## Precursor-mediated sticking of disilane with site blocking

A disilane molecule that strikes a partly hydrogenated Si(100) surface is described here by two successive steps: trapping into a weakly bound physisorbed state, then a competition between desorption and dissociation. Dissociation needs empty surface sites, and hydrogen blocks them. The aim is the sticking coefficient $S$, the probability that a molecule striking the surface ends up dissociated on it, as a function of hydrogen coverage and surface temperature.

### Premises and conventions

The coverage $\theta$ is the fraction of surface sites (dangling bonds of the clean surface) occupied by hydrogen, with $0\le\theta<1$. The surface temperature is $T$. The model rests on these premises.

1. An incident molecule is trapped with probability $\alpha$, where $0<\alpha\le 1$, whether it lands on empty or on hydrogenated sites. A molecule that is not trapped returns to the gas without reacting.
2. A trapped molecule sits above a pair of neighbouring sites. It desorbs at rate $k_d$ and hops to another pair at rate $k_h$. Both rates are the same above every pair.
3. If both sites of the pair are empty, the pair is called open, and the molecule can also dissociate there, at rate $k_r$. The two fragments take the two sites. Above any other pair, called blocked, dissociation does not occur. Dissociation is irreversible.
4. A pair reached by landing or hopping is open with probability $q$, independently of the pairs visited before.
5. Hydrogen occupies sites at random, without correlation between neighbours.
6. Physisorbed molecules are so dilute that they do not hinder one another, and $\theta$ stays constant during the lifetime of one of them.

Premise 5 fixes $q$. Each site is empty with probability $1-\theta$, and for uncorrelated sites the probabilities multiply:

$$q=(1-\theta)^2 .$$

The derivation keeps the symbol $q$ as long as possible, so that another arrangement of hydrogen can be inserted. If hydrogen fills or empties the two sites of each pair together, and dissociation takes place on such pairs, then a pair is open with probability $q=1-\theta$ instead.

### Fate of one trapped molecule

For competing processes with constant rates $k_i$ and sum $K=\sum_i k_i$, the molecule is still waiting at time $t$ with probability $e^{-Kt}$. Process $i$ therefore comes first with probability

$$\int_0^\infty k_i e^{-Kt}\,dt=\frac{k_i}{K}.$$

Let $P$ be the probability that a molecule which has just arrived at a new pair eventually dissociates. By premise 4, a hop returns it to this same statistical situation. Above an open pair the total rate is $A=k_r+k_d+k_h$; above a blocked pair it is $B=k_d+k_h$. Summing over the two kinds of pair and over the first event gives

$$P=q\,\frac{k_r+k_hP}{A}+(1-q)\,\frac{k_hP}{B}.$$

Multiplication by $AB$ and collection of the terms in $P$ gives

$$P\left[AB-qk_hB-(1-q)k_hA\right]=qk_rB .$$

The bracket can be rearranged as $A(B-k_h)+qk_h(A-B)$. Since $B-k_h=k_d$ and $A-B=k_r$, it equals $k_dA+qk_hk_r$, which is positive. Hence

$$P=\frac{qk_r(k_d+k_h)}{k_d(k_r+k_d+k_h)+qk_rk_h}.$$

Two limits show what mobility does. For an immobile molecule, $k_h=0$, and

$$P_{\rm imm}=q\,\frac{k_r}{k_d+k_r}.$$

The molecule must land on an open pair, and the full blocking factor $q$ appears. For fast hopping, $k_h\to\infty$, the terms proportional to $k_h$ in numerator and denominator remain:

$$P_{\rm fast}=\frac{qk_r}{k_d+qk_r}.$$

Between these limits $P$ does not decrease with $k_h$, because differentiation gives

$$\frac{\partial P}{\partial k_h}=\frac{q(1-q)k_r^2k_d}{\left[k_d(k_r+k_d+k_h)+qk_rk_h\right]^2}\ge 0 .$$

A mobile molecule that lands on a blocked pair can still search for an open one before it desorbs.

The condition for using the fast limit follows from the difference between the two expressions. Division of $P$ by $P_{\rm fast}$ gives

$$1-\frac{P}{P_{\rm fast}}=\frac{(1-q)k_dk_r}{k_d(k_r+k_d+k_h)+qk_rk_h}\le(1-q)\frac{k_r}{k_h}.$$

The inequality holds because the denominator is at least $k_dk_h$. Hopping that is fast compared with dissociation, $k_h\gg k_r$, is thus sufficient. No separate condition $k_h\gg k_d$ is needed. This is premise 7, used from here on.

### The same result from a surface balance

A steady flux $F$ of molecules per area and time leads to the same probability. Let $n_o$ be the areal density of physisorbed molecules above open pairs, and $n$ the total density. In the steady state, gain and loss above open pairs balance:

$$q(\alpha F+k_hn)=(k_r+k_d+k_h)n_o .$$

The left side counts arrivals from the gas and by hopping, each of which meets an open pair with probability $q$. The balance of all physisorbed molecules is

$$\alpha F=k_dn+k_rn_o .$$

The second equation bounds $n$ by $\alpha F/k_d$, so $n$ stays finite as $k_h\to\infty$. In that limit the first equation gives $n_o=qn$: rapid hopping spreads the molecules over open and blocked pairs in proportion to their numbers. The mean dissociation rate per physisorbed molecule is then $qk_r$. With this mean rate the time-dependent balance reads

$$\frac{dn}{dt}=\alpha F-(k_d+qk_r)n .$$

For a flux switched on at $t=0$ above a surface without physisorbed molecules, its solution is

$$n(t)=\alpha F\tau\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{1}{k_d+qk_r}.$$

The density approaches $\alpha F\tau$, and $\tau$ is the mean lifetime of a trapped molecule. The sticking coefficient is the dissociation rate per area divided by the incident flux, $S=qk_rn/F$. With the steady density and $q=(1-\theta)^2$,

$$\boxed{S=\frac{\alpha k_r(1-\theta)^2}{k_d+k_r(1-\theta)^2}}$$

This equals $\alpha P_{\rm fast}$, the product of the trapping probability and the probability of dissociation after trapping.

### Dependence on coverage

On the clean surface, $\theta=0$, the result becomes

$$S_0=\frac{\alpha k_r}{k_d+k_r}.$$

Write $s=S_0/\alpha$ for the probability that a trapped molecule dissociates on the clean surface. Dividing $S$ by $S_0$, and then numerator and denominator by $k_d+k_r$, gives

$$\frac{S}{S_0}=\frac{q(k_d+k_r)}{k_d+qk_r}=\frac{q}{1-s(1-q)} .$$

The denominator lies between 0 and 1, so $S/S_0\ge q$. Blocking reduces the sticking of a mobile precursor by no more than it reduces the number of open pairs. The initial slope makes the effect of $s$ explicit. With $q=(1-\theta)^2$, so that $dq/d\theta=-2$ at $\theta=0$,

$$\left.\frac{d\ln S}{d\theta}\right|_{\theta=0}=-2+2s=-2(1-s).$$

If a trapped molecule on the clean surface nearly always desorbs, $s\to0$, the slope is that of two-site blocking, $-2$. If it nearly always dissociates, $s\to1$, the slope vanishes: the molecule has time to find an open pair.

### Dependence on surface temperature

Let the trapped molecule be in thermal equilibrium with the surface, with Arrhenius rates

$$k_d=\nu_de^{-E_d/k_BT},\qquad k_r=\nu_re^{-E_r/k_BT}.$$

Both barriers are measured from the bottom of the physisorption well. The quantities $\alpha$, $\nu_d$, $\nu_r$, $E_d$ and $E_r$ are taken as independent of $T$. Division of the boxed result by $k_r(1-\theta)^2$ gives

$$S=\frac{\alpha}{1+\rho},\qquad \rho=\frac{\nu_d}{\nu_r(1-\theta)^2}\,e^{-(E_d-E_r)/k_BT}.$$

At fixed coverage,

$$\frac{d\rho}{dT}=\frac{E_d-E_r}{k_BT^2}\,\rho .$$

Since $d\ln S/d\rho=-1/(1+\rho)$ and $\rho/(1+\rho)=1-S/\alpha$, the chain rule gives

$$\left(\frac{\partial\ln S}{\partial T}\right)_\theta=-\frac{E_d-E_r}{k_BT^2}\left(1-\frac{S}{\alpha}\right).$$

The last factor is positive because $k_d>0$. At fixed coverage, including the clean surface, $S$ therefore falls with surface temperature if $E_d>E_r$, rises if $E_d<E_r$, and is constant if the barriers are equal. Heating speeds up both processes, but it speeds up the one with the higher barrier by the larger factor.

The condition has a simple meaning on an energy diagram. If desorption has no barrier beyond the depth of the well, $E_d$ is the energy of a free molecule at rest above the bottom of the well. The transition state for dissociation then lies at energy $E_r-E_d$ relative to the free molecule. Sticking falls with temperature when this transition state lies below the free-molecule level.

The slope of $\ln S$ against $1/k_BT$ is $(E_d-E_r)(1-S/\alpha)$, which itself varies with temperature. A straight line results from the variable

$$\ln\left(\frac{\alpha}{S}-1\right)=\ln\frac{\nu_d}{\nu_r}-2\ln(1-\theta)-\frac{E_d-E_r}{k_BT}.$$

Its slope against $1/k_BT$ is $-(E_d-E_r)$. At fixed coverage, hydrogen shifts the line upward by $-2\ln(1-\theta)$ and leaves the slope unchanged.

For $E_d>E_r$ and $\nu_d>\nu_r(1-\theta)^2$, half of the trapped molecules dissociate at the temperature where $\rho=1$:

$$T_{1/2}=\frac{E_d-E_r}{k_B\ln\left[\nu_d/\nu_r(1-\theta)^2\right]}.$$

Blocking increases the logarithm. Where the condition $\nu_d>\nu_r$ holds as well, so that $T_{1/2}$ exists for the clean surface, hydrogen lowers $T_{1/2}$.

### When the coverage changes with temperature

If $\theta$ is itself a function of $T$, the term $-2\ln(1-\theta)$ in $\ln\rho$ also varies. Its derivative is $2(d\theta/dT)/(1-\theta)$, and the total derivative becomes

$$\frac{d\ln S}{dT}=-\left(1-\frac{S}{\alpha}\right)\left[\frac{E_d-E_r}{k_BT^2}+\frac{2}{1-\theta}\frac{d\theta}{dT}\right].$$

For $E_d>E_r$, sticking rises on heating if hydrogen is lost fast enough to make the bracket negative:

$$-\frac{d\theta}{dT}>\frac{(1-\theta)(E_d-E_r)}{2k_BT^2}.$$

A rise of $S$ with temperature during growth is thus compatible with $E_d>E_r$. The sign of $E_d-E_r$ follows from the temperature dependence at fixed coverage.

### Illustration: disilane on half-hydrogenated Si(100)

Consider a model of Si₂H₆ on Si(100) at 400 °C with $\theta=1/2$, hence $q=1/4$. The assumed model parameters are $\alpha$ = 0.8, $E_d$ = 0.45 eV, $E_r$ = 0.25 eV, $\nu_d$ = 10¹⁴ s⁻¹ and $\nu_r$ = 10¹² s⁻¹. Hopping has an assumed barrier of 0.10 eV and an assumed prefactor of 10¹³ s⁻¹. The numbers below are properties of this model.

The rates at the surface temperature are

- desorption: $k_d$ = 4.27 × 10¹⁰ s⁻¹;
- dissociation above an open pair: $k_r$ = 1.34 × 10¹⁰ s⁻¹;
- hopping: $k_h$ = 1.78 × 10¹² s⁻¹.

The bound $(1-q)k_r/k_h$ is 0.0056, so the relative error of the fast-hopping formula is smaller than this. The sticking coefficients follow:

| Surface | $q$ | $S$ |
|---|---|---|
| clean | 1 | 0.191 |
| half-hydrogenated, random | 1/4 | 0.0583 |
| half-hydrogenated, fully paired | 1/2 | 0.109 |

For random hydrogen the ratio $S/S_0$ is 0.305. It exceeds the fraction 1/4 of open pairs, as the inequality $S/S_0\ge q$ requires. Pairing the same amount of hydrogen leaves more open pairs and raises $S$.

The plot below shows $S$ for random hydrogen against surface temperature at three fixed coverages, with the other model parameters unchanged. Each curve falls on heating and crosses the line $S=\alpha/2$ at its temperature $T_{1/2}$. Hydrogen lowers this temperature from 231 °C on the clean surface to 114 °C at $\theta=1/2$.

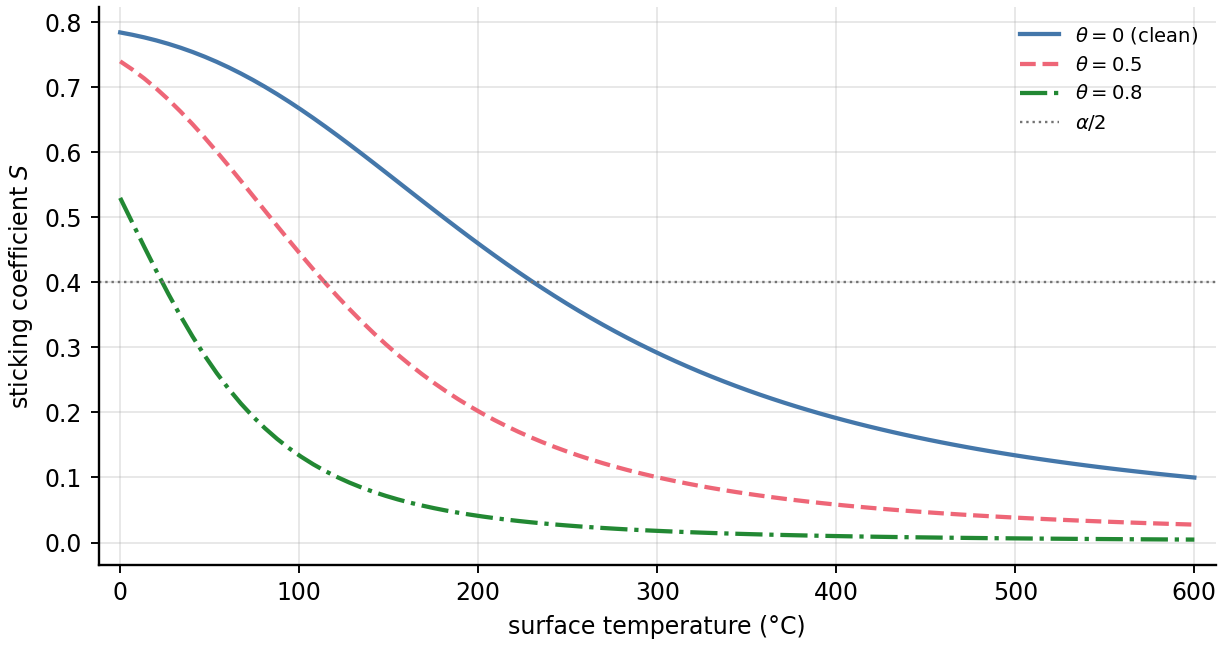

The dilution premise can be checked for a given disilane pressure of 0.1 Pa and a gas temperature of 300 K. For an ideal gas with a Maxwell velocity distribution, the flux is $F=p/\sqrt{2\pi mk_BT_g}$, where $m$ = 62.2 amu is the molecular mass and $T_g$ the gas temperature. This gives $F$ = 1.93 × 10¹⁷ cm⁻² s⁻¹. The lifetime is $\tau$ = 21.7 ps, and the physisorbed density is $\alpha F\tau$ = 3.35 × 10⁶ cm⁻². With an assumed site density of 7 × 10¹⁴ cm⁻², this is 4.8 × 10⁻⁹ molecules per site. Dissociation fills two sites per event, and $S\le\alpha$, so the fraction of sites filled this way during one lifetime is at most twice that number.

At fixed coverage, $\partial\ln S/\partial T$ is −0.00475 K⁻¹: sticking falls on heating, since $E_d>E_r$. To reverse this trend at the same temperature and coverage, $\theta$ would have to decrease by more than 0.00128 per kelvin. For the random half-hydrogenated surface at 400 °C, the model's sticking coefficient is $S$ = 0.0583.